# Exactness and zero variance of the mixed estimator

## Premises and conventions

Let $\mathbf R$ collect the coordinates of a system, scaled so that a single mass $m$ appears in the Hamiltonian

$$H=-D\nabla^2+V(\mathbf R),\qquad D=\frac{\hbar^2}{2m}.$$

All wave functions are real, and $\langle u|v\rangle=\int uv\,d\mathbf R$. The imaginary time $\tau$ has the dimension of an inverse energy. The derivation rests on four premises.

1. **Spectrum.** $H$ is self-adjoint. Its lowest eigenvalue $E_0$ is nondegenerate and is separated from the rest of the spectrum by a gap $\Delta>0$. The ground state $\phi_0$ is positive and normalised.
2. **Trial function.** The trial function $\psi_T$ lies in the domain of $H$, so that $H\psi_T$ is square integrable. It is scaled to $\langle\phi_0|\psi_T\rangle=1$ and written as
$$\psi_T=\phi_0+\epsilon\chi,\qquad \langle\phi_0|\chi\rangle=0,\qquad \langle\chi|\chi\rangle=1,\qquad \epsilon\ge0. \tag{1}$$
3. **Positivity.** There is a constant $C>0$ with $\chi\ge-C\phi_0$ everywhere, and $\epsilon<1/C$. Hence $\psi_T\ge(1-C\epsilon)\phi_0>0$.
4. **Observables.** Each observable $A$ is a real Hermitian operator whose domain contains $\phi_0$ and $\chi$.

The scale of $\psi_T$ cancels from every estimator below, so the scaling in Eq. (1) is a convention. It gives $\langle\psi_T|\psi_T\rangle=1+\epsilon^2$. Orders $O(\epsilon^n)$ refer to $\epsilon\to0$ at fixed $\chi$.

Define the excitation operator $K=H-E_0$ and the two moments

$$k_1=\langle\chi|K|\chi\rangle,\qquad k_2=\langle K\chi|K\chi\rangle .$$

Both are finite by premise 2. Since $\chi$ is orthogonal to $\phi_0$, its spectral weight lies at excitation energies of at least $\Delta$, so $k_1\ge\Delta$ and $k_2\ge\Delta^2$. Because $K\phi_0=0$,

$$K\psi_T=\epsilon K\chi. \tag{2}$$

The local value of an observable and the local energy are the functions

$$A_L(\mathbf R)=\frac{(A\psi_T)(\mathbf R)}{\psi_T(\mathbf R)},\qquad E_L(\mathbf R)=\frac{(H\psi_T)(\mathbf R)}{\psi_T(\mathbf R)}.$$

## The distribution produced by projection

For a constant reference energy $E_T$, the projected state $\Phi(\tau)=e^{-\tau(H-E_T)}\psi_T$ obeys

$$\partial_\tau\Phi=D\nabla^2\Phi-(V-E_T)\Phi .$$

Diffusion Monte Carlo with importance sampling represents the product $f=\psi_T\Phi$ by a population of walkers. To find the equation for $f$, introduce the drift $\mathbf v=2D\nabla\psi_T/\psi_T$, for which $\mathbf v f=2D\Phi\nabla\psi_T$. The product rule gives

$$D\nabla^2f-\nabla\cdot(\mathbf v f)=D\psi_T\nabla^2\Phi-D\Phi\nabla^2\psi_T ,$$

because the cross terms $2D\nabla\psi_T\cdot\nabla\Phi$ cancel. Multiply the equation for $\Phi$ by $\psi_T$, eliminate $D\psi_T\nabla^2\Phi$ with this identity, and use $D\Phi\nabla^2\psi_T-Vf=-E_Lf$. The result is

$$\partial_\tau f=D\nabla^2f-\nabla\cdot(\mathbf v f)-(E_L-E_T)f. \tag{3}$$

The three terms describe diffusion, drift, and a change of walker weight at the rate $E_T-E_L$. We take the walkers to be distributed according to the solution of Eq. (3), which means working in the limit of zero time step and infinite population.

Inserting Eq. (1) into the definition of $\Phi$ gives

$$\Phi(\tau)=e^{-\tau(E_0-E_T)}\left[\phi_0+\epsilon\,e^{-\tau K}\chi\right]. \tag{4}$$

By the spectral theorem and premise 1, the norm of $e^{-\tau K}\chi$ is at most $e^{-\tau\Delta}$. The bracket therefore converges in norm to $\phi_0$.

The walker average of a local value is

$$A(\tau)=\frac{\int fA_L\,d\mathbf R}{\int f\,d\mathbf R}=\frac{\langle\Phi(\tau)|A|\psi_T\rangle}{\langle\Phi(\tau)|\psi_T\rangle}.$$

The prefactor in Eq. (4) cancels from this ratio. Both $\psi_T$ and $A\psi_T$ are square integrable, so convergence in norm carries over to numerator and denominator. The limit $\tau\to\infty$ is the **mixed estimator**

$$A_M=\frac{\langle\phi_0|A|\psi_T\rangle}{\langle\phi_0|\psi_T\rangle}=\int p_M A_L\,d\mathbf R,\qquad p_M=\phi_0\psi_T. \tag{5}$$

The function $p_M$ is a probability density: it is positive by premise 3 and normalised by Eq. (1). At $\tau=0$ the same walker average is the **variational estimator**

$$A_V=\frac{\langle\psi_T|A|\psi_T\rangle}{\langle\psi_T|\psi_T\rangle}=\int p_V A_L\,d\mathbf R,\qquad p_V=\frac{\psi_T^2}{1+\epsilon^2}. \tag{6}$$

Both are to be compared with the ground-state expectation value $A_0=\langle\phi_0|A|\phi_0\rangle$.

## Exactness for the energy and for commuting operators

Set $A=H$ in Eq. (5). Both $\phi_0$ and $\psi_T$ lie in the domain of the self-adjoint operator $H$, so $H$ may act to the left:

$$E_M=\frac{\langle H\phi_0|\psi_T\rangle}{\langle\phi_0|\psi_T\rangle}=E_0. \tag{7}$$

No expansion in $\epsilon$ was made. The mixed estimator of the energy is thus exact for every trial function that meets the premises.

For the variational energy, Eq. (2) and $\langle\phi_0|K|\chi\rangle=\langle K\phi_0|\chi\rangle=0$ give $\langle\psi_T|K|\psi_T\rangle=\epsilon^2k_1$, and so

$$E_V-E_0=\frac{\epsilon^2k_1}{1+\epsilon^2}. \tag{8}$$

The same two relations, applied with Eq. (4), show how projection removes this error:

$$E(\tau)-E_0=\frac{\epsilon^2\langle\chi|Ke^{-\tau K}|\chi\rangle}{1+\epsilon^2\langle\chi|e^{-\tau K}|\chi\rangle}.$$

The denominator is at least 1. In the numerator each excitation energy $\omega\ge\Delta$ contributes $\omega e^{-\tau\omega}$, which lies between zero and $\omega e^{-\tau\Delta}$. Therefore

$$0\le E(\tau)-E_0\le\epsilon^2k_1e^{-\tau\Delta}.$$

Now let $A$ commute with $H$, in the sense that $A\phi_0$ lies in the domain of $H$ and $HA\phi_0=AH\phi_0$. Then

$$H(A\phi_0)=E_0\,(A\phi_0).$$

Since $E_0$ is nondegenerate, $A\phi_0$ is a multiple of $\phi_0$. The scalar product with $\phi_0$ identifies the multiple, so that $A\phi_0=A_0\phi_0$. Hermiticity then gives

$$A_M=\frac{\langle A\phi_0|\psi_T\rangle}{\langle\phi_0|\psi_T\rangle}=A_0. \tag{9}$$

The commutator served to make $\phi_0$ an eigenfunction of $A$. Equation (9) consequently holds for every observable that has $\phi_0$ as an eigenfunction.

## The zero-variance property

The mean of $E_L$ over $N$ independent samples of a density has the standard error $\sigma/\sqrt N$, where $\sigma^2$ is the variance of $E_L$ in that density. Dividing Eq. (2) by $\psi_T$ gives

$$E_L(\mathbf R)-E_0=\epsilon\,\frac{(K\chi)(\mathbf R)}{\psi_T(\mathbf R)}. \tag{10}$$

At $\epsilon=0$ the local energy equals $E_0$ at every point. A single sample then returns $E_0$, and with $E_T=E_0$ the last term of Eq. (3) vanishes, so the weights stay constant.

**Variational density.** In the mean square of Eq. (10), the factor $\psi_T^2$ of $p_V$ cancels the denominator:

$$\int p_V(E_L-E_0)^2\,d\mathbf R=\frac{\epsilon^2k_2}{1+\epsilon^2}.$$

The variance is this quantity minus the square of the mean deviation, which is given by Eq. (8):

$$\sigma_V^2=\frac{\epsilon^2k_2}{1+\epsilon^2}-\frac{\epsilon^4k_1^2}{(1+\epsilon^2)^2}=\epsilon^2k_2+O(\epsilon^4). \tag{11}$$

**Mixed density.** The mean of $E_L$ is $E_0$ by Eq. (7), so no subtraction is needed. One factor of $\psi_T$ remains in the denominator:

$$\sigma_M^2=\int p_M(E_L-E_0)^2\,d\mathbf R=\epsilon^2\int\frac{\phi_0}{\psi_T}\,(K\chi)^2\,d\mathbf R. \tag{12}$$

Premise 3 bounds the ratio $\phi_0/\psi_T$ by $1/(1-C\epsilon)$. For $\epsilon\le1/(2C)$ the last integrand is therefore dominated by the integrable function $2(K\chi)^2$, and it tends pointwise to $(K\chi)^2$ as $\epsilon\to0$. The bound and the dominated convergence theorem give

$$\sigma_M^2\le\frac{\epsilon^2k_2}{1-C\epsilon},\qquad \lim_{\epsilon\to0}\frac{\sigma_M^2}{\epsilon^2}=k_2. \tag{13}$$

Both variances are thus of order $\epsilon^2$, with the same leading coefficient. Because $k_2\ge\Delta^2>0$, the function $K\chi$ does not vanish identically, and the integral in Eq. (12) is positive. Hence $\sigma_M=0$ if and only if $\psi_T=\phi_0$.

To reach a standard error $\delta$ in the energy takes $N=\sigma_M^2/\delta^2$ independent samples, which is $\epsilon^2k_2/\delta^2$ to leading order. The trial function therefore sets the cost of the energy calculation while leaving its expectation value at $E_0$.

For an observable that commutes with $H$, the relation $A\phi_0=A_0\phi_0$ gives $A_L-A_0=\epsilon\,(A-A_0)\chi/\psi_T$. This has the form of Eq. (10), so Eqs. (12) and (13) hold for the variance of $A_L$ with $K$ replaced by $A-A_0$.

## General observables and the extrapolated estimator

For a general observable define

$$A_{01}=\langle\phi_0|A|\chi\rangle=\langle\chi|A|\phi_0\rangle,\qquad A_{11}=\langle\chi|A|\chi\rangle .$$

The two forms of $A_{01}$ are equal because $A$ is Hermitian and the functions are real. Inserting Eq. (1) into Eq. (5) gives

$$A_M-A_0=\epsilon A_{01}. \tag{14}$$

The mixed estimator has an error of first order whenever $A_{01}\neq0$. This error belongs to the density $p_M$, so it does not decrease with the number of samples.

Orthogonality allows us to write $A_{01}=\langle(A-A_0)\phi_0|\chi\rangle$. The Cauchy–Schwarz inequality then yields

$$|A_M-A_0|\le\epsilon\,s_A,\qquad s_A^2=\langle A\phi_0|A\phi_0\rangle-A_0^2 ,$$

where $s_A$ is the quantum-mechanical spread of $A$ in the ground state. The case $s_A=0$ reproduces Eq. (9).

If $A$ is multiplication by a function $A(\mathbf R)$, its local value is that function. Its variance in $p_M$ is $\langle A\phi_0|A\phi_0\rangle+\epsilon\langle A\phi_0|A\chi\rangle-A_M^2$, which tends to $s_A^2$ as $\epsilon\to0$. A nonconstant function of position thus keeps a nonzero variance even for $\psi_T=\phi_0$.

In the variational estimator the correction $\epsilon\chi$ enters both the bra and the ket. The numerator of Eq. (6) is $A_0+2\epsilon A_{01}+\epsilon^2A_{11}$. Dividing by $1+\epsilon^2$ and subtracting $A_0$ gives

$$A_V-A_0=\frac{2\epsilon A_{01}+\epsilon^2(A_{11}-A_0)}{1+\epsilon^2}. \tag{15}$$

Its first-order term is twice that of Eq. (14). Consider a combination $c_MA_M+c_VA_V$ with constant coefficients. It reproduces $A_0$ at $\epsilon=0$ if $c_M+c_V=1$, and its first-order term vanishes if $c_M+2c_V=0$. The solution is $c_M=2$, $c_V=-1$, which defines the **extrapolated estimator**

$$A_X=2A_M-A_V .$$

To find its error, subtract Eq. (15) from twice Eq. (14) over the common denominator:

$$A_X-A_0=\frac{2\epsilon A_{01}(1+\epsilon^2)-2\epsilon A_{01}-\epsilon^2(A_{11}-A_0)}{1+\epsilon^2}.$$

The linear terms cancel, leaving

$$A_X-A_0=\frac{-\epsilon^2(A_{11}-A_0)+2\epsilon^3A_{01}}{1+\epsilon^2}=-\epsilon^2(A_{11}-A_0)+O(\epsilon^3). \tag{16}$$

Under premises 1–4, and with the same $\psi_T$ in both estimators, the error of $A_X$ is $O(\epsilon^2)$.

## Illustration: electron–hole separation in a monolayer exciton

### The model

We represent an exciton in a monolayer semiconductor such as WSe₂ by a model of one electron and one hole moving in a plane with parabolic bands. Their attraction is assumed to be a Coulomb potential screened by a constant relative permittivity $\kappa$. The assumed parameters are $\kappa$ = 6 and a reduced mass $\mu$ of 0.2 electron masses. All numbers below are those of this model, not of the material.

With the centre of mass separated off, the Hamiltonian for the separation $\mathbf r$ is

$$H=-\frac{\hbar^2}{2\mu}\nabla^2-\frac{e^2}{4\pi\varepsilon_{\rm vac}\kappa r},$$

where $e$ is the elementary charge and $\varepsilon_{\rm vac}$ the vacuum permittivity. Wave functions are required to be finite at $r=0$. Choose the units of length and energy

$$\ell=\frac{2\pi\varepsilon_{\rm vac}\kappa\hbar^2}{\mu e^2},\qquad E_b=\frac{\hbar^2}{2\mu\ell^2}=\frac{e^2}{4\pi\varepsilon_{\rm vac}\kappa\ell}.$$

Their values are $\ell$ = 7.94 Å and $E_b$ = 302 meV. With $x=r/\ell$, the Hamiltonian acting on circularly symmetric functions becomes

$$\frac{H}{E_b}=-\frac{d^2}{dx^2}-\frac1x\frac{d}{dx}-\frac1x .$$

This is the two-dimensional hydrogen problem, with bound levels $-E_b/(2n+1)^2$ for $n=0,1,2,\dots$ and a continuum above zero. Premise 1 holds with $E_0=-E_b$, $\Delta=8E_b/9$ and

$$\phi_0=\sqrt{2/\pi}\;e^{-x},$$

normalised with the area element $2\pi x\,dx$. Averages over $\phi_0^2$, written $\langle\cdots\rangle_0$, follow from

$$\langle x^n\rangle_0=4\int_0^\infty x^{n+1}e^{-2x}\,dx=\frac{(n+1)!}{2^n}.$$

For $n=1,\dots,5$ these moments are $1,\ 3/2,\ 3,\ 15/2,\ 45/2$. The mean electron–hole separation in the ground state is therefore $r_0=\ell$.

### Trial function and energy

Write $\chi=g(x)\phi_0$ with a polynomial $g$. Since $\phi_0'=-\phi_0$ and $K\phi_0=0$, the product rule gives

$$K\chi=E_b\left(-g''-\frac{g'}{x}+2g'\right)\phi_0 .$$

If $g'(0)\ne0$, the integral for $k_2$ contains $\int dx/x$ and diverges at the origin. Premise 2 thus requires $g'(0)=0$. The polynomial of lowest degree that meets this condition and Eq. (1) is, up to its sign,

$$g(x)=\frac{2x^2-3}{\sqrt{21}},$$

since $\langle 2x^2-3\rangle_0=0$ and $\langle(2x^2-3)^2\rangle_0=30-18+9=21$. Its minimum lies at $x=0$, so premise 3 holds with $C=3/\sqrt{21}$. For this choice

$$K\chi=\frac{8E_b}{\sqrt{21}}\,(x-1)\,\phi_0,\qquad E_L=E_0+\frac{8\epsilon E_b\,(x-1)}{\sqrt{21}+\epsilon(2x^2-3)} .$$

The mixed average of $E_L-E_0$ is proportional to $\langle x-1\rangle_0=0$, in agreement with Eq. (7). The two moments of $K$ are

$$k_1=\frac{8E_b}{21}\langle(2x^2-3)(x-1)\rangle_0=\frac87E_b,\qquad k_2=\frac{64E_b^2}{21}\langle(x-1)^2\rangle_0=\frac{32}{21}E_b^2 .$$

Equation (12) becomes a one-dimensional integral, which we evaluate numerically:

$$\sigma_M^2=\frac{64}{21}\,\epsilon^2E_b^2\int_0^\infty\frac{4x\,e^{-2x}(x-1)^2}{1+\epsilon g(x)}\,dx .$$

### Separation

For $A=r=\ell x$ the matrix elements are

$$A_{01}=\frac{\ell}{\sqrt{21}}\langle2x^3-3x\rangle_0=\frac{3\ell}{\sqrt{21}},\qquad A_{11}=\frac{\ell}{21}\langle4x^5-12x^3+9x\rangle_0=3\ell .$$

Equations (14)–(16) then give

$$\frac{r_M-r_0}{\ell}=\frac{3\epsilon}{\sqrt{21}},\qquad \frac{r_V-r_0}{\ell}=\frac{6\epsilon/\sqrt{21}+2\epsilon^2}{1+\epsilon^2},\qquad \frac{r_X-r_0}{\ell}=\frac{-2\epsilon^2+6\epsilon^3/\sqrt{21}}{1+\epsilon^2}.$$

The table lists these errors, the variational energy error of Eq. (8) and the spread $\sigma_M$ for successive halvings of $\epsilon$. In every row the mixed energy is $E_M=E_0$ = −302 meV.

| $\epsilon$ | $E_V-E_0$ (meV) | $\sigma_M$ (meV) | $r_V-r_0$ (Å) | $r_M-r_0$ (Å) | $r_X-r_0$ (Å) |
|---|---|---|---|---|---|
| 0.2 | 13.3 | 67.5 | 2.61 | 1.04 | −0.531 |
| 0.1 | 3.42 | 34.9 | 1.19 | 0.520 | −0.147 |
| 0.05 | 0.862 | 17.9 | 0.558 | 0.260 | −0.0383 |
| 0.025 | 0.216 | 9.13 | 0.270 | 0.130 | −0.00975 |

Between the last two rows the error of $r_M$ falls by a factor of 2. The variance $\sigma_M^2$ falls by a factor of 3.86 and the error of $r_X$ by a factor of 3.93; by Eqs. (13) and (16), both factors tend to 4 as $\epsilon\to0$.

The magnitude of the error in the mean separation is plotted against $\epsilon$ on logarithmic axes for the three estimators, with $\kappa$ = 6 and $\mu$ = 0.2 electron masses. At small $\epsilon$ the variational and mixed errors run parallel with slope 1 and differ by a factor of 2, so projection only halves the error. The error of $r_X$, which is negative throughout the range shown, approaches slope 2 because the first-order terms cancel.

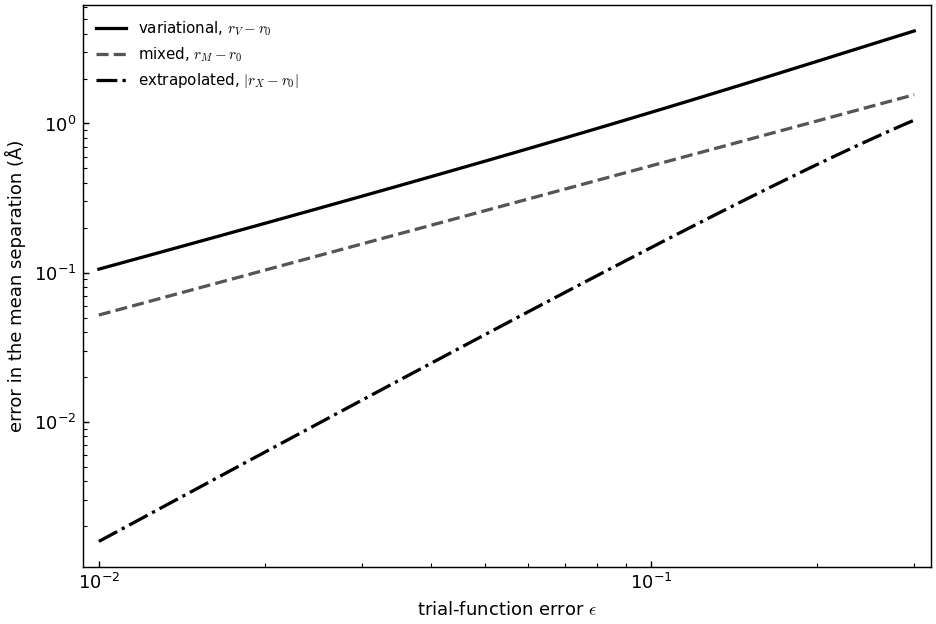

At $\epsilon$ = 0.1, the ground state makes up a fraction $1/(1+\epsilon^2)$ = 0.990 of the squared norm of the trial function. The variational separation then exceeds $r_0$ = 7.94 Å by 14.9 % and the mixed separation exceeds it by 6.55 %, although the mixed energy has no bias. The extrapolated separation, $r_X$ = 7.79 Å, lies 1.85 % below $r_0$.